# First spanning crystallite in an amorphous barrier

**The result.** An amorphous film has area $A$ and thickness $L$. Crystallites nucleate in it at the constant rate $I$ per volume and time, starting at $t=0$, and each grows at the speed $v$ in every direction. If impingement is neglected, the probability that no crystallite touches both faces at time $t$ is

$$P(t)=\exp\!\left[-IAL\left(t-\frac{3L}{4v}\right)\right],\qquad t\ge \frac{L}{v}.$$

The comments below take the phrases of this statement one by one.

**Conventions.** The film fills $0<z<L$ above a flat convex base of area $A$, with side walls perpendicular to the base. The faces are $z=0$ and $z=L$. At $t=0$ the film holds no crystallite. Nuclei have zero initial radius, and the faces and side walls create none. "Spanning" means that one crystallite touches both faces.

## Comment 1, on "constant rate": why an exponential appears

A nucleation event is a point $(\mathbf x,s)$ in space-time, with birthplace $\mathbf x$ and birth time $s$. The premise of a constant rate has two parts:

- Events in disjoint regions of space-time are independent.
- A small region of space-time measure $\mu$ (volume times time) holds an event with probability $I\mu+o(\mu)$, and more than one with probability $o(\mu)$.

Let $\Omega$ be a region of finite measure $|\Omega|$. Divide it into $n$ cells of equal measure. All of them are empty with probability

$$\left[1-\frac{I|\Omega|}{n}+o\!\left(\frac1n\right)\right]^n\;\longrightarrow\;e^{-I|\Omega|}\qquad(n\to\infty).$$

The mean number of events in $\Omega$ is $I|\Omega|$. These are the properties of a Poisson process.

Now let $\Omega(t)$ be the set of all births that lead to a spanning crystallite by time $t$. No crystallite spans at time $t$ exactly when $\Omega(t)$ is empty. Hence

$$P(t)=e^{-N(t)},\qquad N(t)=I\,|\Omega(t)|.$$

What remains is the geometry of $\Omega(t)$.

## Comment 2, on "grows in every direction": faces and side walls

Free growth means that a crystallite born at $(\mathbf x,s)$ occupies, at time $t$, the part of the ball of radius $r=v(t-s)$ about $\mathbf x$ that lies in the film.

Let the nucleus have height $z$. The point of the lower face closest to it is the foot of the perpendicular, at distance $z$. The closest point of the upper face is at distance $L-z$. The crystallite therefore touches the lower face when $r\ge z$ and the upper face when $r\ge L-z$.

Two possible corrections vanish:

- **Side walls.** Both feet lie directly below and above the nucleus, hence within the area $A$. A nucleus beside a side wall reaches the faces as soon as one in the middle at the same height, so $N$ has no edge term.
- **The nearer face.** After contact with the nearer face the ball is cut off there. The perpendicular to the farther face lies on the other side of the nucleus, and growth along it continues at speed $v$.

## Comment 3, on "both faces": the larger distance decides

Both contact conditions hold together when

$$v(t-s)\ge m(z),\qquad m(z)=\max(z,\,L-z).$$

The distance $m$ is $L/2$ for a nucleus in the midplane and approaches $L$ for one beside a face. A midplane nucleus thus spans fastest, after a time $L/(2v)$, while a nucleus beside a face needs nearly $L/v$.

For a given height $z$, the births that count have $0\le s\le t-m(z)/v$. This interval has the length $t-m(z)/v$ if that is positive, and is empty otherwise. With $(u)_+=\max(u,0)$,

$$N(t)=IA\int_0^L\left(t-\frac{m(z)}{v}\right)_+dz.$$

Each value of $m$ between $L/2$ and $L$ comes from two heights, $z=m$ and $z=L-m$. Changing the variable from $z$ to $m$ therefore doubles the integral:

$$N(t)=2IA\int_{L/2}^{L}\left(t-\frac{m}{v}\right)_+dm .$$

## Comment 4, on the integral: three ranges of time

**Range 1, $t\le L/(2v)$.** The bracket is nowhere positive, so $N=0$ and $P=1$.

**Range 2, $L/(2v)\le t\le L/v$.** The integrand is positive up to $m=vt$:

$$N(t)=2IA\int_{L/2}^{vt}\left(t-\frac mv\right)dm=\frac{IA}{v}\left(vt-\frac L2\right)^2 .$$

**Range 3, $t\ge L/v$.** The integrand is non-negative over the whole interval:

$$N(t)=2IA\left[\frac{Lt}{2}-\frac{1}{2v}\left(L^2-\frac{L^2}{4}\right)\right]=IAL\left(t-\frac{3L}{4v}\right).$$

Insertion in $P=e^{-N}$ gives the stated result.

At $t=L/v$ the last two expressions share the value

$$\beta=\frac{IAL^2}{4v}.$$

This dimensionless number is the mean number of spanning crystallites at the moment when the third range begins.

## Comment 5, on "$3L/(4v)$": a mean travel time

For heights spread uniformly over the film, $m$ is uniform between $L/2$ and $L$. Its mean is $3L/4$, and $3L/(4v)$ is the mean time from birth to spanning. In range 3 the bracket $(\;)_+$ can be dropped, so the average of $t-m/v$ equals $t$ minus the average of $m/v$.

A second count, ordered by age instead of height, confirms the offset. A crystallite of age $a=t-s$ spans if its nucleus lies in the layer where $m(z)\le va$. The width of this layer is

$$w(a)=\begin{cases}0, & a\le L/(2v),\\ 2va-L, & L/(2v)\le a\le L/v,\\ L, & a\ge L/v.\end{cases}$$

For $t\ge L/v$,

$$N(t)=IA\int_0^t w(a)\,da=IA\left[\frac{L^2}{4v}+L\left(t-\frac Lv\right)\right]=IAL\left(t-\frac{3L}{4v}\right).$$

The offset is not a waiting time before the first possible event, since spanning is already possible after $L/(2v)$. The conditional rate of a first spanning event, given that none has occurred, shows the difference:

$$-\frac{1}{P}\frac{dP}{dt}=\frac{dN}{dt}=IA\,w(t).$$

It is zero up to $L/(2v)$, rises linearly, and stays at $IAL$ from $L/v$ onward. This final value is the nucleation rate of the whole film.

## Comment 6, on "$t\ge L/v$": what the condition protects

Suppose the formula for the third range is used in the second. The true $N$ exceeds the extrapolated one by

$$\frac{IA}{v}\left(vt-\frac L2\right)^2-IAL\left(t-\frac{3L}{4v}\right)=\frac{IA}{v}\,(vt-L)^2\ge0 .$$

The extrapolation thus overstates $P$ at every earlier time in this range. For $t<3L/(4v)$ it even gives a "probability" above one. The difference vanishes quadratically at $t=L/v$, so $N$ and its slope are both continuous there.

The scaled mean number $N/\beta$ is plotted against $vt/L$, for the full result and for the formula of range 3 extended to earlier times; in these variables no parameter is left to fix. The extended line lies below the full curve before $t=L/v$ and is negative before $t=3L/(4v)$. The two meet at $t=L/v$ with a common slope and coincide from there on.

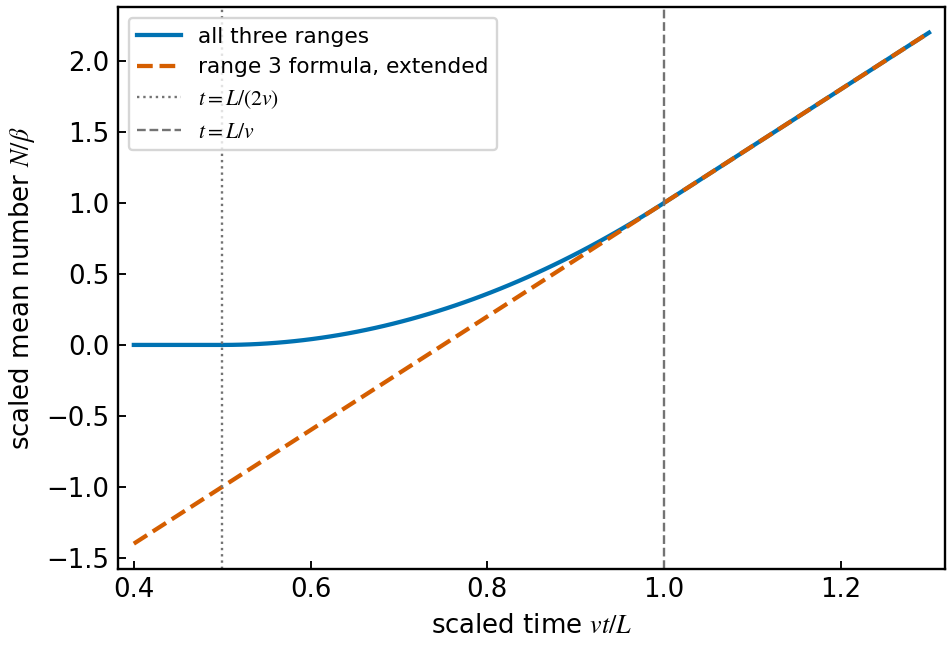

## Comment 7, on "neglecting impingement": an error bound

Free growth lets balls overlap and counts nuclei placed inside crystallized material. Now replace it by this rule: each point belongs to the crystallite that reaches it first, and a nucleus born in crystallized material is void. Let $Q(t)$ be the probability that no crystallite spans under this rule.

**Lower bound.** Each crystallite stays inside its free ball. If it spans, the ball spans too. Hence $Q\ge e^{-N}$.

**Upper bound.** Let nucleus $i$ have a free ball that spans by time $t$. The free ball of nucleus $j$ arrives at a point $\mathbf q$ at the time

$$\tau_j(\mathbf q)=s_j+\frac{|\mathbf q-\mathbf x_j|}{v}.$$

Let $\mathbf p$ be one of the two feet of nucleus $i$, and let $\mathbf q$ lie on the perpendicular from $\mathbf x_i$ to $\mathbf p$. If $j$ is ahead of $i$ at $\mathbf q$, the triangle inequality gives

$$\tau_j(\mathbf p)\le\tau_j(\mathbf q)+\frac{|\mathbf p-\mathbf q|}{v}<\tau_i(\mathbf q)+\frac{|\mathbf p-\mathbf q|}{v}=\tau_i(\mathbf p).$$

A rival that is ahead anywhere on the perpendicular, including the birthplace $\mathbf x_i$, is thus ahead at the foot. Conversely, if no rival is ahead at either foot, nucleus $i$ is not void, owns both perpendiculars and spans. Ties have probability zero.

It remains to count the rivals. Nucleus $i$ reaches each foot at some time $\tau\le t$. A rival with birth time $s$ must lie in the film within the distance $v(\tau-s)$ of the foot. This region fits into a cylinder of volume $\pi L v^2(\tau-s)^2$. The mean number of rivals per foot is therefore at most

$$\kappa(t)=I\int_0^t\pi L v^2a^2\,da=\frac{\pi}{3}\,I L v^2t^3 .$$

Because disjoint regions are independent, the presence of nucleus $i$ leaves the law of the other nuclei unchanged. The mean number of free spanning balls with a rival ahead at a foot is then at most $2\kappa N$.

If no crystallite spans under the new rule, either no free ball spans, or at least one does and has such a rival. The probability of the second case is at most the mean number just found. Together,

$$e^{-N(t)}\le Q(t)\le e^{-N(t)}+2\kappa(t)N(t).$$

The area $A$ enters $N$ but not $\kappa$. At fixed $N$ and $t$, the correction is thus controlled by $\kappa$, the bound on rivals near one foot.

## Comment 8, on "first": the distribution of the spanning time

Let $T$ be the time of the first spanning event under free growth. Then $P(t)$ is the probability that $T>t$. The time $t_p$ by which spanning has occurred with probability $p$ solves $N(t_p)=q$ with $q=-\ln(1-p)$. The number $\beta$ selects the branch:

$$t_p=\begin{cases}\dfrac{L}{2v}+\sqrt{\dfrac{q}{IAv}}, & q\le\beta,\\ \dfrac{3L}{4v}+\dfrac{q}{IAL}, & q\ge\beta.\end{cases}$$

The mean of a non-negative random time is the integral of $P(t)$ over all $t\ge0$. Range 1 contributes $L/(2v)$. In the second range set $vt-L/2=(L/2)y$, so that $N=\beta y^2$ and $dt=L\,dy/(2v)$. Range 3 is a plain exponential that starts at $e^{-\beta}$. The sum is

$$\langle T\rangle=\frac{L}{2v}\left[1+\frac{\sqrt\pi\,\operatorname{erf}\sqrt\beta}{2\sqrt\beta}\right]+\frac{e^{-\beta}}{IAL}.$$

## Comment 9, on "crystallite": one grain, not a chain

Several crystallites in contact can join the faces before any single one does. Take two nuclei born together on one perpendicular, at $z=L/4$ and $z=3L/4$. After the time $L/(4v)$ each has the radius $L/4$. Each then touches its nearer face, and the two meet at $z=L/2$. This chain is complete in half the shortest time that a single crystallite needs.

If no chain joins the faces, no single crystallite does so either, since a single one counts as a chain of length one. Under free growth, $e^{-N}$ is therefore an upper bound on the probability that the faces remain unconnected by crystallized material.

## Comment 10, a worked case: a 5 nm barrier under Cu

Consider a model of an amorphous CoW film of thickness 5 nm under Cu, held at 700 K. The Cu enters as a flat face that creates no nuclei. The temperature enters through $I$ and $v$, which are assumed constant during the anneal. The assumed parameters are

- a square barrier patch with side walls and an edge length of 1000 nm,
- a nucleation rate $I=$ 2 × 10¹¹ $\mathrm{cm^{-3}\,s^{-1}}$,
- a growth speed $v=$ 0.01 nm/s.

The anneal lasts 1200 s.

**Choice of range.** The time $L/v$ is 500 s. The anneal is longer, so range 3 applies.

**Mean number of spanning crystallites.** The mean travel time $3L/(4v)$ is 375 s, and the nucleation rate of the whole patch, $IAL$, is 0.00100 $\mathrm{s^{-1}}$. Their use in the formula gives $N=$ 0.825.

**Probability.** No crystallite spans the patch with probability

$P=e^{-N}=$ 0.438.

Leaving out the travel time would give 0.301, which is too small by the factor $e^{-3\beta}$ with $\beta=$ 0.125.

**Impingement.** Here $\kappa=$ 1.81 × 10⁻⁴. The bounds of Comment 7 place $Q$ between 0.43823 and 0.43853. The width of this interval is less than one hundredth of $P$.

**Spanning time.** Since $\beta<\ln2$, the median follows from the second branch of $t_p$ and is 1070 s. The mean $\langle T\rangle$ is 1370 s.

These values belong to the model with its assumed $I$, $v$ and patch size. Within it, the patch is more likely than not to contain a spanning crystallite at the end of the anneal.